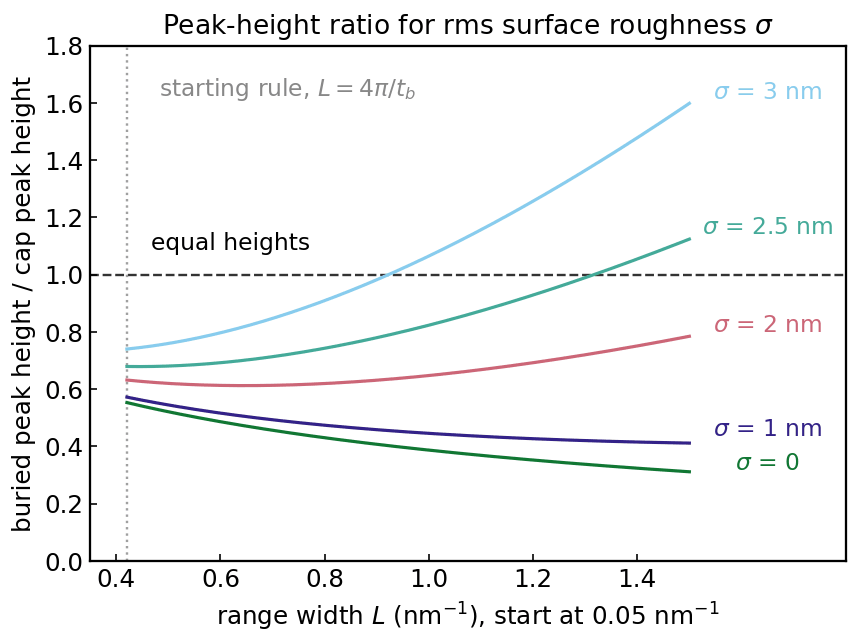

# Plan: one scan, two range widths

**Purpose:** decide which of two thicknesses, 30 or 80 nm, belongs to the buried layer when the surface roughness is unknown.

The test case is a calculated X-ray rocking curve of 80 nm GaAs on 30 nm In$_{0.05}$Ga$_{0.95}$As on GaAs. Its Fourier transform has a peak for each layer and one for their sum. The working rule is that the lower of the two layer peaks is the buried one, which holds below the dashed line.

## Choosing the widths

**For the label, take $L = 0.7$ nm$^{-1}$.** Follow the light blue curve to the dashed line: that crossing is the upper limit on $L$ if 3 nm roughness must be tolerated. At 0.7 the curve reads about 0.85, a 15 % margin. Moving to the dotted line would widen the margin, but there neighbouring peaks are barely separated. At 0.7 the first zero of a peak lies $4\pi/L \approx 18$ nm from its centre, well inside the 30 nm spacing.

**For the roughness, add $L = 1.4$ nm$^{-1}$.** Widening the range brings in larger momentum transfers. There the interfaces reflect more weakly relative to a smooth surface, which lowers the ratio; roughness weakens the surface's contribution, which raises it. Compare each curve at 0.7 and 1.4: the sign of the change separates $\sigma \le 1$ nm from $\sigma \ge 2$ nm among the cases drawn.

## The next calculation

The curves treat each peak as isolated and the interfaces as abrupt. Simulate complete rocking curves for the five roughnesses, transform them at both widths, and measure the peak heights with overlap included.

- **Accept 0.7** if the buried peak stays lower at $\sigma = 3$ nm. Otherwise, label by the sum-peak match at 1.4, which needs no fixed height order.
- **Cross-check at 1.4** with the sum peak. Cap and sum fringes both involve the surface, so roughness weakens them equally: the layer peak that matches the sum in height is the cap, even above the dashed line. Test this hardest at the roughness whose curve lies nearest that line at 1.4, where all three heights almost coincide.